## Inferring a capture–emission time map from threshold shifts

### Model

A SiON-gated Si p-channel transistor is held at negative gate bias for a stress time $t_s$ and then at a recovery bias for a time $t_r$. We write $\Delta V=-\Delta V_{\rm th}$, so that holes captured by border traps give a positive shift. The traps are taken to be independent, with constant rates at each bias, and empty when the stress for a reading begins. The occupancy $f$ of a trap obeys $\dot f=(1-f)/\tau_c$ during stress and $\dot f=-f/\tau_e$ during recovery, so that at the reading

$$f=\left(1-e^{-t_s/\tau_c}\right)e^{-t_r/\tau_e}.$$

With reference times $T_s$ and $T_r$, define

$$u=\ln\frac{t_s}{T_s},\quad v=\ln\frac{t_r}{T_r},\quad x=\ln\frac{\tau_c}{T_s},\quad y=\ln\frac{\tau_e}{T_r}.$$

Let $n(x,y)\,dx\,dy$ be the number of traps per unit area in $dx\,dy$. They form a sheet at distance $\ell$ from a conducting gate, in a uniform dielectric of permittivity $\varepsilon$. By Gauss's law they shift the threshold, when filled, by $g\,dx\,dy$, where $g=q\ell n/\varepsilon$ and $q$ is the elementary charge. The function $g(x,y)$, a voltage, is the capture–emission time map. We also allow an unknown shift $P(t_s)$ that does not recover:

$$\Delta V=P(t_s)+\iint g(x,y)\,f\,dx\,dy. \tag{1}$$

### Problem

The readings $D_{ij}$ of $\Delta V$ below, in mV, were made for this exercise and rounded to a step $r$ = 0.1 mV. The row index $i$ and the column index $j$ run from 0 to 3.

| $t_s$ (s) | $t_r$ = 1 × 10⁻⁴ s | $t_r$ = 0.01 s | $t_r$ = 1 s | $t_r$ = 100 s |
|---|---|---|---|---|
| 0.01 | 4.0 | 2.8 | 2.0 | 1.4 |
| 1 | 9.3 | 6.6 | 4.7 | 3.5 |
| 100 | 21.8 | 15.6 | 11.4 | 8.4 |
| 1 × 10⁴ | 51.5 | 37.4 | 27.6 | 20.8 |

Both axes have the logarithmic step $h$ = 4.61. We place the origin at the centre of the grid, $T_s$ = 10 s and $T_r$ = 0.1 s. Find the map, and determine with their errors the parameters of the model

$$g(x,y)=g_0\,e^{ax-by},\qquad 0<a<1,\quad b>0, \tag{2}$$

for which (1) converges at finite $t_s$ and positive $t_r$.

### The mixed derivative

First replace the exponentials in $f$ by sharp cut-offs: a trap is filled if $\tau_c<t_s$ and stays filled if $\tau_e>t_r$. Then

$$\Delta V=P+\int_{-\infty}^{u}dx\int_{v}^{\infty}dy\;g(x,y).$$

Differentiation with respect to $v$ removes $P$ and, since $v$ is a lower limit, brings a minus sign. A second differentiation, with respect to $u$, gives for continuous $g$

$$g(u,v)=-\frac{\partial^2\Delta V}{\partial\ln t_s\,\partial\ln t_r}, \tag{3}$$

which is the density at $\tau_c=t_s$ and $\tau_e=t_r$.

Now keep the exponentials. With $k(z)=\exp(z-e^z)$, the $u$ derivative of the capture factor is $k(u-x)$ and the $v$ derivative of the emission factor is $-k(v-y)$. The same operation therefore yields a smoothed map,

$$\tilde g(u,v)\equiv-\frac{\partial^2\Delta V}{\partial u\,\partial v}=\iint g(x,y)\,k(u-x)\,k(v-y)\,dx\,dy. \tag{4}$$

The substitution $\xi=e^z$ gives

$$\int_{-\infty}^{\infty}k(z)\,e^{\lambda z}\,dz=\Gamma(1+\lambda),\qquad\lambda>-1. \tag{5}$$

Expanding its logarithm about $\lambda=0$ shows that $k$ has unit area, mean $-\gamma$ (with Euler's constant $\gamma$) and variance $\pi^2/6$. Traps with a single pair of time constants thus appear as a spot with a standard deviation of 0.56 decades along each axis.

### Inversion

Integrating (4) over the cell between neighbouring grid times gives

$$w_{ij}=\iint_{\rm cell}\tilde g\,du\,dv=D_{i+1,j}-D_{ij}-D_{i+1,j+1}+D_{i,j+1}. \tag{6}$$

The cell averages $w_{ij}/h^2$ of $\tilde g$, in mV, follow without use of model (2):

| | $j=0$ | $j=1$ | $j=2$ |
|---|---|---|---|
| $i=0$ | 0.071 | 0.052 | 0.028 |
| $i=1$ | 0.165 | 0.108 | 0.085 |
| $i=2$ | 0.373 | 0.264 | 0.179 |

For model (2), equations (4) and (5) give $\tilde g=Gg$ with $G=\Gamma(1-a)\,\Gamma(1+b)$. Cell $(i,j)$ is centred at $u=(i-1)h$, $v=(j-1)h$. With $S_a(L)=(2/a)\sinh(aL/2)$, and $S_b$ defined likewise,

$$w_{ij}=g_0\,G\,S_a(h)\,S_b(h)\,e^{a(i-1)h-b(j-1)h}. \tag{7}$$

The row sums $R_i=\sum_j w_{ij}$ and column sums $C_j=\sum_i w_{ij}$ are therefore geometric sequences. Together with the total $W$, the integral of $\tilde g$ over the whole grid, they give

$$a=\frac{\ln(R_2/R_0)}{2h},\qquad b=\frac{\ln(C_0/C_2)}{2h},\qquad g_0=\frac{W}{G\,S_a(3h)\,S_b(3h)}. \tag{8}$$

The data yield $R_0$ = 3.2 mV, $R_2$ = 17.3 mV, $C_0$ = 12.9 mV, $C_2$ = 6.2 mV and $W$ = 28.1 mV.

### Propagation of errors

Treat the rounding errors as independent and uniform between $-r/2$ and $r/2$. Each reading then has the standard deviation $\sigma=r/\sqrt{12}$ = 0.029 mV. By (6), a cell weight has variance $4\sigma^2$, and a cell average has the error $2\sigma/h^2$ = 0.003 mV. Halving the step quadruples this error. A grid with successive times in the ratio 2 would give 0.12 mV, more than the central entry of the map.

Cells with a common edge share two readings with opposite signs, so their covariance is $-2\sigma^2$. In a sum over a rectangle of cells, all readings but the four corners cancel. Hence $R_0$, $R_2$, $C_0$, $C_2$ and $W$ each have variance $4\sigma^2$, and their covariances follow from counting shared corners:

- $R_0$ and $R_2$ share none, and neither do $C_0$ and $C_2$.
- Each of these four shares two corners with $W$, with equal signs, giving $2\sigma^2$.
- Each of the two row sums shares one corner with each of the two column sums, with equal signs, giving $\sigma^2$.

To first order in the errors, $\delta a=(\delta R_2/R_2-\delta R_0/R_0)/2h$ and $\delta b=(\delta C_0/C_0-\delta C_2/C_2)/2h$. Therefore

$$\sigma_a=\frac{\sigma}{h}\sqrt{\frac1{R_0^2}+\frac1{R_2^2}},\qquad\sigma_b=\frac{\sigma}{h}\sqrt{\frac1{C_0^2}+\frac1{C_2^2}}.$$

With $\rho_a=(1/R_2-1/R_0)/2h$ and $\rho_b=(1/C_0-1/C_2)/2h$, the covariances are

$$\operatorname{cov}(a,W)=2\sigma^2\rho_a,\quad\operatorname{cov}(b,W)=2\sigma^2\rho_b,\quad\operatorname{cov}(a,b)=\sigma^2\rho_a\rho_b.$$

Logarithmic differentiation of (8) gives $\delta g_0/g_0=\delta W/W-p_a\,\delta a-p_b\,\delta b$, where, with the digamma function $\psi$,

$$p_a=\frac{3h}{2}\coth\frac{3ha}{2}-\frac1a-\psi(1-a),\qquad p_b=\frac{3h}{2}\coth\frac{3hb}{2}-\frac1b+\psi(1+b).$$

Squaring and averaging,

$$\frac{\sigma_g^2}{g_0^2}=\frac{4\sigma^2}{W^2}+p_a^2\sigma_a^2+p_b^2\sigma_b^2+2\sigma^2p_ap_b\rho_a\rho_b-\frac{4\sigma^2}{W}\left(p_a\rho_a+p_b\rho_b\right).$$

### Results and checks

With errors of one standard deviation, the parameters are

- $a$ = 0.1832 ± 0.0020,
- $b$ = 0.0795 ± 0.0011,
- $g_0$ = (0.0988 ± 0.0008) mV.

The sharp cut-off formula (3) amounts to setting $G=1$. It returns the same $a$ and $b$, but an amplitude too large by $G-1$ = 10.0 %. This is more than ten times the relative error of $g_0$, which is 0.83 %.

The shifts fix the product $n\ell/\varepsilon$. For an assumed distance $\ell$ = 1.5 nm and an assumed relative permittivity of 5, the model has $n(0,0)=\varepsilon g_0/(q\ell)$ = 1.8 × 10⁹ traps per cm² and per unit of $x$ and of $y$.

The four interior readings do not enter (8), so the central cell provides an independent test of the model. Equation (7) predicts $w_{11}$ = 2.39 mV, and those four readings give (2.30 ± 0.06) mV. The difference is less than two standard deviations.

The plot below compares all nine cell averages $w_{ij}/h^2$ with (7), evaluated with the inferred parameters, against the stress time at the cell centre; the columns $j=0$, 1 and 2 are centred at $t_r$ = 0.001, 0.1 and 10 s. On logarithmic axes the model gives parallel lines of slope $a$, each lower than the preceding one by the factor $e^{bh}$ = 1.44. The points follow these lines, with the largest relative departure in the weakest cell, where the common error of 0.003 mV matters most.

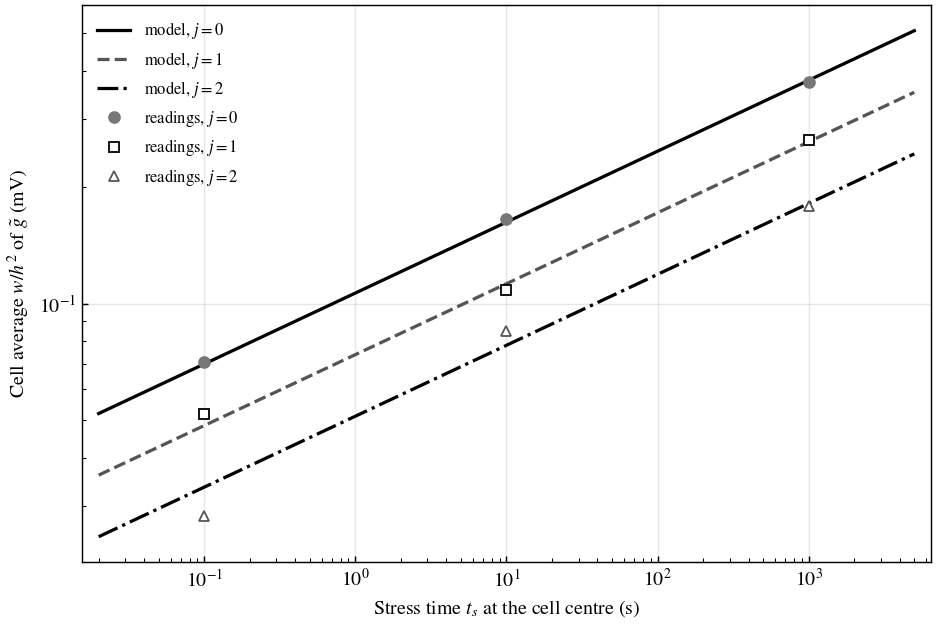

Inserting (2) in (1) gives $\Delta V=P+g_0Ge^{au-bv}/(ab)$. The table was made by rounding this expression with the assumed values $a$ = 0.18, $b$ = 0.08, $g_0$ = 0.1 mV and $P=P_0(t_s/T_s)^{1/4}$, where $P_0$ = 1 mV. Each of the three inferred parameters lies within two standard deviations of its generating value, although $P$ was not used in the inversion.